# Ion composition of a hydrogen discharge: from H₂⁺ and H₃⁺ to a proton-rich source

I work with volume-averaged densities in steady state: $n_g$ for H₂, $n_a$ for atomic H, $n_e$ for electrons, and $n_1,n_2,n_3$ for H⁺, H₂⁺, H₃⁺. The electron temperature $T_e$ is in energy units. My premises are these.

- Electron impact on H₂ makes H₂⁺ (coefficient $K_{iz}$), and electron impact on H makes H⁺ (coefficient $K_a$).
- H₂⁺ + H₂ → H₃⁺ + H has coefficient $K_3$.
- e + H₂⁺ → H⁺ + H + e has coefficient $K_2$.
- e + H₃⁺ → neutrals has coefficient $K_{dr}$.
- Each ion leaves at its own Bohm speed $u_j=\sqrt{T_e/M_j}$, with $M_j=jM$ and $M$ the mass of a hydrogen atom. The ratio of edge density to mean density is the same for all three ions.

I leave out all other volume reactions of the ions.

## Problem 1. How much H₂⁺ survives?

Find the wall-loss frequencies and the density of H₂⁺.

**Solution.** Let $A_{\rm eff}$ be the wall area weighted by the ratio of edge density to mean density. Species $j$ loses $n_ju_jA_{\rm eff}$ ions per unit time from the volume $V$. With $d_{\rm eff}=V/A_{\rm eff}$ the loss frequency is

$$\nu_j=\frac{u_j}{d_{\rm eff}}\propto M_j^{-1/2},\qquad \nu_1:\nu_2:\nu_3=1:\frac1{\sqrt2}:\frac1{\sqrt3}.$$

H₂⁺ has one source and three sinks: the wall, conversion to H₃⁺, and break-up by electrons. I collect the sinks in

$$L_2=\nu_2+K_3n_g+K_2n_e .$$

Setting the source $K_{iz}n_en_g$ equal to $L_2n_2$ gives

$$n_2=\frac{K_{iz}n_en_g}{\nu_2+K_3n_g+K_2n_e}.$$

For $K_2n_e\ll\nu_2+K_3n_g$ the last term drops out, and wall loss competes with conversion alone. I keep the term, because it grows with $n_e$ and it makes protons.

## Problem 2. Where does H₃⁺ overtake H₂⁺?

Find $n_3/n_2$ and the gas density at which the two ion densities are equal.

**Solution.** H₃⁺ gains $K_3n_gn_2$ and loses $(\nu_3+K_{dr}n_e)n_3$ per unit volume and time. Hence

$$r\equiv\frac{n_3}{n_2}=\frac{K_3n_g}{\nu_3+K_{dr}n_e}.$$

Neither $K_{iz}$ nor $K_2$ appears: they set how much H₂⁺ there is, and $n_2$ has divided out. At fixed $T_e$, $n_e$ and $d_{\rm eff}$ the ratio is proportional to $n_g$. It equals 1 at

$$n_g^*=\frac{\nu_3+K_{dr}n_e}{K_3},\qquad
n_g^*d_{\rm eff}=\frac{u_3}{K_3}\left(1+\frac{K_{dr}n_ed_{\rm eff}}{u_3}\right).$$

So the crossover column tends to $u_3/K_3$ when $K_{dr}n_e\ll\nu_3$. Recombination moves it upward, since H₃⁺ then needs a larger source to keep pace.

## Problem 3. Does the current cross over at the same place?

An ion source delivers current, so I need the ratio of the wall fluxes $\Gamma_j\propto n_ju_j$.

**Solution.** The densities get weighted with the Bohm speeds:

$$\frac{\Gamma_3}{\Gamma_2}=\frac{u_3}{u_2}\,r=\sqrt{\frac23}\;r .$$

Equal currents therefore require $r=\sqrt{3/2}$. As $r\propto n_g$, this happens at

$$n_g^{\Gamma}=\sqrt{\frac32}\;n_g^* .$$

Between $n_g^*$ and $n_g^{\Gamma}$ the plasma holds more H₃⁺ than H₂⁺, while the wall receives more H₂⁺ than H₃⁺. I must say which of the two crossovers I mean whenever I quote one.

## Problem 4. Where do the protons come from?

Add H⁺ and close the model with quasineutrality. Write $x=n_a/n_g$ and $\kappa=K_a/K_{iz}$.

**Solution.** Protons come from atoms and from broken H₂⁺, and they go to the wall:

$$\nu_1n_1=K_an_en_a+K_2n_en_2 .$$

Problem 1 gives $K_{iz}n_en_g=L_2n_2$, so that $K_an_en_a=\kappa xL_2n_2$. Dividing by $\nu_1n_2$,

$$s\equiv\frac{n_1}{n_2}=\frac{\kappa xL_2+K_2n_e}{\nu_1}.$$

Quasineutrality, $n_1+n_2+n_3=n_e$, then fixes all three fractions:

$$\frac{n_2}{n_e}=\frac1{1+r+s},\qquad \frac{n_3}{n_e}=\frac r{1+r+s},\qquad \frac{n_1}{n_e}=\frac s{1+r+s}.$$

A lower bound comes for free. Since $L_2\ge\nu_2=\nu_1/\sqrt2$, I have $s\ge\kappa x/\sqrt2$, and for the currents

$$\frac{\Gamma_1}{\Gamma_2}=\sqrt2\,s\ge\kappa x .$$

Within these premises, atoms guarantee a minimum ratio of proton current to H₂⁺ current, whatever the gas density and the size of the source.

The temperature is not free either. Combining $n_2/n_e$ with Problem 1 gives

$$\frac{K_{iz}(T_e)\,n_g}{L_2}\,(1+r+s)=1 .$$

I take $K_{iz}=K_0e^{-E_a/T_e}$ and hold $\kappa$, $K_2$, $K_3$ and $K_{dr}$ constant. Written out, the left side is a sum of terms, each with $e^{-E_a/T_e}$ over at most two factors of the form $a\sqrt{T_e}+b$, where $a>0$ and $b\ge0$. The logarithmic derivative of each term is at least $E_a/T_e^2-1/T_e$, which is positive for $T_e<E_a$. The equation thus has at most one solution below $E_a$.

As a check I count charges. Adding the three ion balances cancels every conversion between ions and leaves

$$K_{iz}n_en_g(1+\kappa x)=\sum_j\nu_jn_j+K_{dr}n_en_3 .$$

If each ionisation event costs an absorbed energy $E_T$, the absorbed power density is

$$P=E_TK_{iz}n_en_g(1+\kappa x).$$

## Problem 5. The proton-rich microwave source

Apply the chain to a model microwave source run at high power density. The operating point is $n_e=$ 5 × 10¹⁷ m⁻³, $n_g=$ 4 × 10¹⁹ m⁻³ and $d_{\rm eff}=$ 5 cm, with $M=$ 1.008 amu. Find the composition, and find out what the atoms contribute.

**Solution.** No measured rate data enter. I assume the following model parameters:

- atom-to-molecule ratio $x=$ 2 and ionisation ratio $\kappa=$ 1.5;
- $K_0=$ 6 × 10⁻¹⁴ m³/s and $E_a=$ 16 eV;
- $K_3=$ 2 × 10⁻¹⁵ m³/s, $K_2=$ 10⁻¹³ m³/s and $K_{dr}=$ 10⁻¹⁴ m³/s;
- $E_T=$ 100 eV per ionisation event.

The results belong to this model. I solve the quasineutrality condition for $T_e$ and insert it in the fractions. Then I repeat the solution with $x=0$, keeping every other input, to isolate the role of the atoms.

| Quantity | With atoms, $x=$ 2 | Without atoms, $x=0$ |
|---|---|---|
| $T_e$ (eV) | 5.02 | 9.14 |
| H⁺ density fraction (%) | 70.5 | 6.43 |
| H₂⁺ density fraction (%) | 22.6 | 76.0 |
| H₃⁺ density fraction (%) | 6.99 | 17.6 |
| H⁺ share of wall current (%) | 77.9 | 9.14 |
| $P$ (W/cm³) | 3.18 | 3.34 |

First I locate the case with atoms relative to the molecular-ion crossover. The simple estimate $u_3/K_3$ is 6.33 × 10¹⁸ m⁻², and recombination raises it by 1.97 %. The source has $n_gd_{\rm eff}=$ 2.00 × 10¹⁸ m⁻². In terms of gas density, the crossovers lie at $n_g^*=$ 1.29 × 10²⁰ m⁻³ for the densities and $n_g^\Gamma=$ 1.58 × 10²⁰ m⁻³ for the currents. The source operates below both, so H₂⁺ exceeds H₃⁺ in density and in current.

Being below the crossover does not by itself make the source proton-rich. That position concerns the split between the two molecular ions. The protons follow from $s$, which is 3.12 here. The corresponding current ratio $\Gamma_1/\Gamma_2=$ 4.42 respects the bound $\kappa x=$ 3.

The column without atoms makes the point. There, electron break-up of H₂⁺ is the remaining proton source, and protons carry less than one fifth of the wall current. With atoms they carry more than half. The model absorbs more power per volume without atoms than with them, at the same $n_e$ and the same assumed $E_T$. At this operating point, then, power density alone does not deliver the protons: the dissociated gas does.

The H⁺ share of the wall current overtakes the H₂⁺ share before the atom-to-molecule ratio $x$ reaches 1/2. The curves show the shares of all three ions against $x$, with $T_e$ solved anew at each $x$ and $n_e=$ 5 × 10¹⁷ m⁻³, $n_g=$ 4 × 10¹⁹ m⁻³, $d_{\rm eff}=$ 5 cm and the other model parameters held fixed.

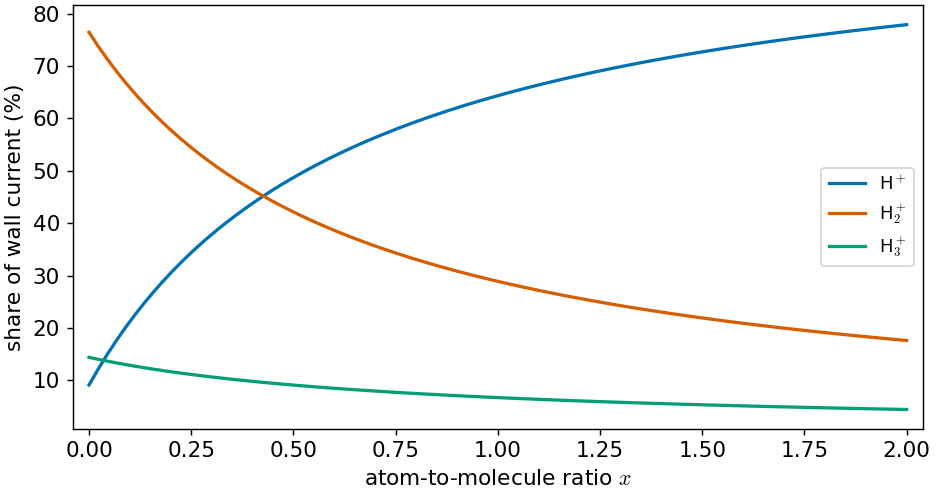

